Sidewall dopant flux redeposited from a trench floor

RESULT

A long trench has a flat floor of width w and two vertical sidewalls. The floor emits G dopant atoms per unit area and time, with a cosine distribution. A sidewall on which the atoms stick receives, at height h > 0 above the floor, the direct flux

J(h) = (G/2) [1 − h/√(h² + w²)].   (1)

J is the number of atoms arriving per unit area of sidewall and per unit time. It tends to G/2 as h → 0 and falls steadily with height.

For sidewalls of height H, one wall collects, per unit length of trench and per unit time,

K = (G/2) [H + w − √(H² + w²)],   (2)

and the fraction of the emitted atoms that leaves through the opening is

p = [√(H² + w²) − H]/w.   (3)

PREMISES AND CONVENTIONS

1. The trench is treated as infinitely long in the y direction. Its cross-section is a rectangle: the floor occupies 0 < x < w at z = 0, and the sidewalls stand at x = 0 and x = w.

2. G is uniform over the floor and counts atoms emitted into the whole hemisphere above it. The number emitted per unit floor area, time and solid angle, at angle θ from the floor normal, is (G/π) cos θ.

3. Emitted atoms fly in straight lines, without collisions or deflection.

4. Each atom that reaches a sidewall stays where it lands. An atom that crosses the opening does not return.

5. The dimensions of the trench do not change during the exposure.

The factor 1/π in premise 2 follows from the definition of G. Integration over the hemisphere, with dΩ = 2π sin θ dθ, gives

(G/π) ∫ cos θ dΩ = 2G ∫₀^(π/2) cos θ sin θ dθ = G.

PROOF OF THE LOCAL FLUX

Step 1: flux from one floor element. Consider the point (0, 0, h) on the left sidewall and a floor element dx dy at (x, y, 0). Their separation r satisfies

r² = x² + y² + h².

The rectangular cross-section is convex, so the straight line between the two points is unobstructed. This line makes an angle θ with the vertical floor normal and an angle ψ with the horizontal wall normal, where

cos θ = h/r,   cos ψ = x/r.

A small wall area dA at the chosen point subtends the solid angle dA cos ψ/r² at the floor element. The floor element therefore sends it (G/π) cos θ · dx dy · dA cos ψ/r² atoms per unit time. Division by dA gives the contribution to the flux:

dJ = (G/π) h x dx dy/(x² + y² + h²)².   (4)

Step 2: integration along the trench. Put a² = x² + h² with a > 0, and substitute y = a tan φ. Then dy = a dφ/cos² φ and a² + y² = a²/cos² φ, so that

∫ dy/(a² + y²)² = (1/a³) ∫ cos² φ dφ = π/(2a³),

where y runs from −∞ to ∞ and φ from −π/2 to π/2. Inserting this into (4) leaves the contribution of an infinitely long floor strip of width dx:

dJ = (G/2) h x dx/(x² + h²)^(3/2).   (5)

Step 3: integration across the floor. Since

d/dx [−h/√(x² + h²)] = h x/(x² + h²)^(3/2),

integration of (5) from x = 0 to x = w gives

J(h) = (G/2) [−h/√(w² + h²) + h/√(h²)].

For h > 0 the last term in the bracket is 1, which proves (1). The right sidewall receives the same flux at the same height, because reflection in the plane x = w/2 exchanges the walls and leaves the uniform floor unchanged.

THE SAME RESULT IN TERMS OF ANGLE

Let β be the angle below the horizontal at which the wall point sees a floor strip in the cross-section. Then tan β = h/x, hence x = h cot β and dx = −h dβ/sin² β. Also √(x² + h²) = h/sin β. Equation (5) becomes

dJ = −(G/2) cos β dβ.

The near edge of the floor lies at β = π/2 and the far edge at β₀ = arctan(h/w). Therefore

J = (G/2) ∫ cos β dβ from β₀ to π/2 = (G/2)(1 − sin β₀).

Since sin β₀ = h/√(h² + w²), this is again (1). The flux is thus fixed by the angle at which the far floor edge is seen.

CORNER, SLOPE AND UPPER WALL

At fixed w, h/√(h² + w²) → 0 as h → 0, so J → G/2. In the angular form, β₀ → 0: the floor then fills the lower half of the hemisphere in front of the wall point, and this half carries half the cosine-weighted solid angle.

The source of the corner flux can be located. If the integration in step 3 stops at x = s, with 0 < s ≤ w, the floor between the wall and s contributes

J_s(h) = (G/2) [1 − h/√(h² + s²)].

For each fixed s this also tends to G/2 as h → 0. The corner limit is therefore supplied by the floor immediately beside the wall, and it requires emission of strength G right up to the corner.

Differentiation of (1) gives

dJ/dh = −G w²/[2(h² + w²)^(3/2)].

This is negative, so J decreases with height. Half the corner value is reached when h/√(h² + w²) = 1/2. Squaring gives 4h² = h² + w², hence

h½ = w/√3.

For h much larger than w, write

h/√(h² + w²) = (1 + w²/h²)^(−1/2) = 1 − w²/(2h²) + terms of order w⁴/h⁴.

The leading form of the flux is then J ≈ G w²/(4h²).

The full flux (1) is compared with its corner limit G/2 and with the leading form for large h, all divided by G and plotted against h/w, so that the curves hold for every trench width. The full result leaves the corner limit gradually and approaches the leading form from below. At h = w the leading form is still too large by a factor of 1.71, while at h = 3w the excess is only 8.3 %.

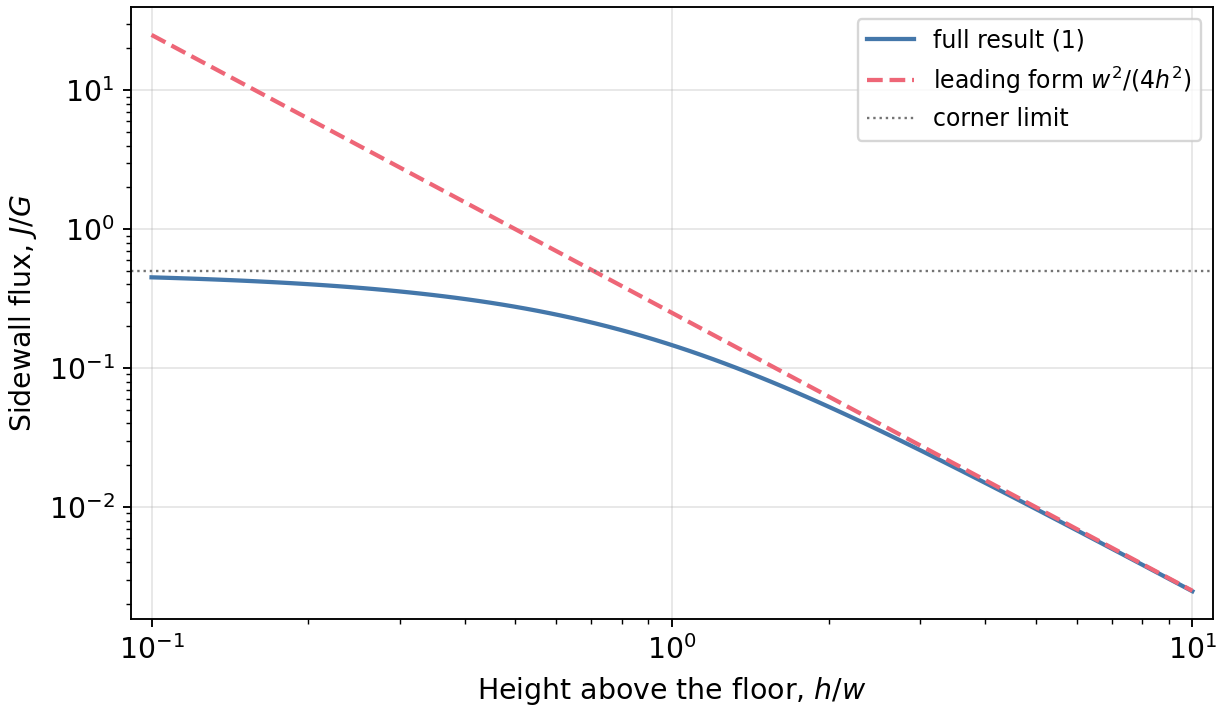

PROOF OF THE WALL TOTAL AND THE ESCAPE FRACTION

Because d√(h² + w²)/dh = h/√(h² + w²), integration of (1) over one wall yields

K = ∫₀^H J dh = (G/2) [H − √(H² + w²) + w],

which is (2).

The escaping flux can be calculated separately. Take a point (u, 0, H) in the plane of the opening, with 0 < u < w. Its line to a floor element at (x, y, 0) makes the same angle with both horizontal surfaces' normals, and the cosine of that angle is H/r, where r² = (x − u)² + y² + H². The contribution to the flux through the opening is

(G/π) H² dx dy/r⁴.

The y integral of step 2, now with a² = (x − u)² + H², reduces this to

(G/2) H² dx/[(x − u)² + H²]^(3/2).

With v = x − u, the antiderivative of H²/(v² + H²)^(3/2) is v/√(v² + H²). Integration from v = −u to v = w − u gives the flux at u:

J_open(u) = (G/2) {(w − u)/√[(w − u)² + H²] + u/√(u² + H²)}.

Each of the two terms in braces integrates over 0 < u < w to √(H² + w²) − H; the substitution u → w − u turns one into the other. The number escaping per unit length and time is therefore

G [√(H² + w²) − H].

Division by the emitted number Gw proves (3). The two wall totals and the escaping number add up to

G [H + w − √(H² + w²)] + G [√(H² + w²) − H] = Gw,

so every emitted atom is accounted for.

FROM FLUX TO DOSE

Let Q be the time integral of G, the number of atoms emitted per unit floor area during the exposure. With the dimensions fixed, the geometrical factor in (1) can be taken outside the time integral. The redeposited sidewall dose is

N(h) = (Q/2) [1 − h/√(h² + w²)].   (6)

Its average over a wall of height H follows from (2):

N_av = Q [H + w − √(H² + w²)]/(2H).   (7)

NUMERICAL ILLUSTRATION: BORON IN A FIN GAP

A model fin gap of width w = 30 nm is exposed to a diborane plasma. The fin height is assumed to be H = 60 nm. The floor carries a boron-containing layer and receives an assumed ion flux of 10¹⁵ cm⁻² s⁻¹ for an assumed time of 10 s. Each incident ion is assumed to release, on average, Y = 0.05 boron atoms from the floor, with constant yield and the cosine distribution of premise 2.

The emitted flux is the product of yield and ion flux:

G = 5.00 × 10¹³ cm⁻² s⁻¹.

Multiplication by the exposure time gives the emitted amount per floor area:

Q = 5.00 × 10¹⁴ cm⁻².

Equations (1) and (6) give the following direct flux and redeposited dose on each sidewall:

Height h (nm) | Flux J (cm⁻² s⁻¹) | Dose N (cm⁻²)
h → 0 | 2.50 × 10¹³ | 2.50 × 10¹⁴
5 | 2.09 × 10¹³ | 2.09 × 10¹⁴
15 | 1.38 × 10¹³ | 1.38 × 10¹⁴
30 | 7.32 × 10¹² | 7.32 × 10¹³
60 | 2.64 × 10¹² | 2.64 × 10¹³

The dose falls to half its corner value at h½ = 17.3 nm. Its average over the sidewall, from (7), is N_av = 9.55 × 10¹³ cm⁻².

The two sidewalls together collect 76.4 % of the boron emitted from the floor, and 23.6 % leaves through the opening. These doses are the redeposited contribution in the model; boron arriving at the sidewalls directly from the plasma is a separate contribution.